Dear Marta,

Two barrier readings at NiSi/Si contacts with segregated As determine two hidden quantities: the active donor density $N$ per area and the gap-state density $D_0$ at the interface. The readings below are made up for this exercise and rounded to whole meV. Each is the lowering $\Delta$ of the electron barrier $\phi_n$ relative to an As-free control of its own, at 300 K, for a sheet at depth $d$. The same $N$ holds for all sheets.

\begin{center}
\begin{tabular}{ccc}
reading & $d$ (nm) & $\Delta$ (meV)\\
1 & 0.5 & 77\\
2 & 2.0 & 387\\
3 & 1.0 & 171
\end{tabular}
\end{center}

The errors are independent, with standard error $s=$ 2 meV each. Readings 1 and 2 fix the parameters; reading 3 is kept for a check.

\textbf{Model.} The silicide is an equipotential at $z=0$, and Si fills $z>0$ with uniform permittivity $\varepsilon$. The relative permittivity is 11.7 (compiled value for Si at 300 K, Ioffe Institute). The gap states have density $D_0e^{-z/\lambda}$ per volume and energy, flat in energy over the shifts considered, with an assumed decay length $\lambda=$ 0.4 nm. The ionised donors form a laterally uniform sheet of charge $\sigma=eN$, where $e>0$. Changes in depletion charge and image force are left out.

Let $\psi(z)$ be the potential added by the sheet. It lowers the gap states by $e\psi$ while the metal holds the Fermi level fixed, so they gain the charge density $-e^2D_0e^{-z/\lambda}\psi$. Poisson's equation becomes
\begin{equation}
\psi''=\frac{e^2D_0}{\varepsilon}e^{-z/\lambda}\psi-\frac{\sigma}{\varepsilon}\,\delta(z-d),\qquad \psi(0)=0,\quad \psi'(\infty)=0 .
\end{equation}
With
\begin{equation}
x(z)=x_0e^{-z/(2\lambda)},\qquad x_0=2\lambda\sqrt{e^2D_0/\varepsilon},
\end{equation}
the equation away from the sheet is the modified Bessel equation of order zero. The solution obeying the condition at infinity is $u=I_0(x)$, which tends to 1. The one vanishing at the metal is
\begin{equation}
v=K_0(x)-\frac{K_0(x_0)}{I_0(x_0)}I_0(x).
\end{equation}
Set $\psi=Au$ beyond the sheet and $\psi=Bv$ before it. Continuity and the slope jump $-\sigma/\varepsilon$ give $A(uv'-u'v)/v=\sigma/\varepsilon$ at $z=d$. Since $I_0K_0'-I_0'K_0=-1/x$ and $dx/dz=-x/(2\lambda)$, the bracket equals $1/(2\lambda)$. The barrier lowering is $e\psi(\infty)=eA$, hence
\begin{equation}
\Delta=\frac{e^2N}{\varepsilon}f(d),\qquad f(d)=2\lambda\,v(d).
\end{equation}
For $D_0\to0$, $v(d)\to\ln(x_0/x)=d/(2\lambda)$, so $f\to d$, the unscreened result.

\textbf{Inversion.} Write $q_i=e^{-d_i/(2\lambda)}$ and $g_i(x_0)=v(d_i)$. The unknown $N$ cancels from the ratio:
\begin{equation}
\frac{\Delta_1}{\Delta_2}=\frac{g_1(x_0)}{g_2(x_0)} .
\end{equation}
This has at most one root. To see this, take two values $D_a>D_b$ of $D_0$, with solutions $v_a,v_b$ that vanish at $z=0$ and are positive beyond. Then
\begin{equation}
(v_a'v_b-v_av_b')'=\frac{e^2(D_a-D_b)}{\varepsilon}e^{-z/\lambda}v_av_b>0 ,
\end{equation}
so $v_a'/v_a>v_b'/v_b$ for $z>0$. Integrating from $d_1$ to $d_2$ shows that $g_1/g_2$ falls as $D_0$ rises.

The data ratio is 0.199, below the unscreened $d_1/d_2=$ 0.250. The root is $x_0=$ 1.46, and
\begin{equation}
D_0=\frac{\varepsilon x_0^2}{4\lambda^2e^2},\qquad N=\frac{\varepsilon\Delta_2}{2\lambda e^2g_2(x_0)}
\end{equation}
give $D_0=$ 2.15 × 10²¹ eV$^{-1}$cm$^{-3}$ and $N=$ 1.48 × 10¹³ cm$^{-2}$.

\textbf{Errors.} Let $\ell_i=d\ln g_i/dx_0$. Using $(K_0/I_0)'=-1/(x_0I_0^2)$,
\begin{equation}
\ell_i=\frac{1}{g_i}\left[\frac{I_0(q_ix_0)}{x_0I_0(x_0)^2}-q_iK_1(q_ix_0)-q_i\frac{K_0(x_0)}{I_0(x_0)}I_1(q_ix_0)\right].
\end{equation}
With $r_i=\delta\Delta_i/\Delta_i$, differentiating the logarithms of the ratio and of $N$ gives, to first order,
\begin{equation}
\delta x_0=\frac{r_1-r_2}{\ell_1-\ell_2},\qquad
\frac{\delta D_0}{D_0}=\frac{2\,\delta x_0}{x_0},\qquad
\frac{\delta N}{N}=\frac{\ell_1r_2-\ell_2r_1}{\ell_1-\ell_2}.
\end{equation}
Independent errors add in quadrature:
\begin{equation}
\frac{s_{D}}{D_0}=\frac{2s\sqrt{\Delta_1^{-2}+\Delta_2^{-2}}}{x_0|\ell_1-\ell_2|},\qquad
\frac{s_N}{N}=\frac{s\sqrt{\ell_1^2\Delta_2^{-2}+\ell_2^2\Delta_1^{-2}}}{|\ell_1-\ell_2|}.
\end{equation}
The relative standard errors are 13\% for $D_0$ and 1.9\% for $N$. The density of gap states is thus the less certain of the two.

\textbf{Checks.} The inferred pair predicts 171 meV at the third depth, within one standard error of reading 3.

Reading 3 lies close to the screened curve fixed by the other two readings, and this curve runs below the unscreened line by an amount that grows with depth and then levels off. Plotted is $\Delta$ against $d$ for the inferred $D_0$ and for $D_0\to0$, both with $N=$ 1.48 × 10¹³ cm$^{-2}$; the screened curve has $\lambda=$ 0.4 nm.

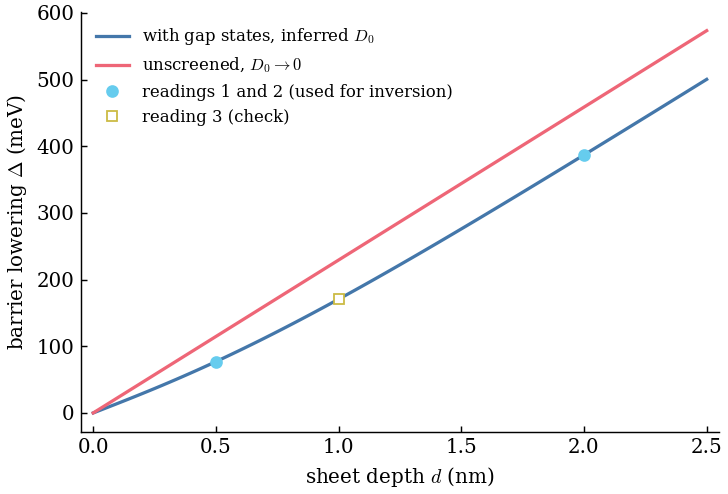

The errors above hold $\lambda$ fixed. Repeating the inversion with an assumed $\lambda=$ 0.44 nm gives $D_0=$ 1.83 × 10²¹ eV$^{-1}$cm$^{-3}$ and $N=$ 1.51 × 10¹³ cm$^{-2}$. Both inferred densities therefore belong to the model with its stated $\lambda$.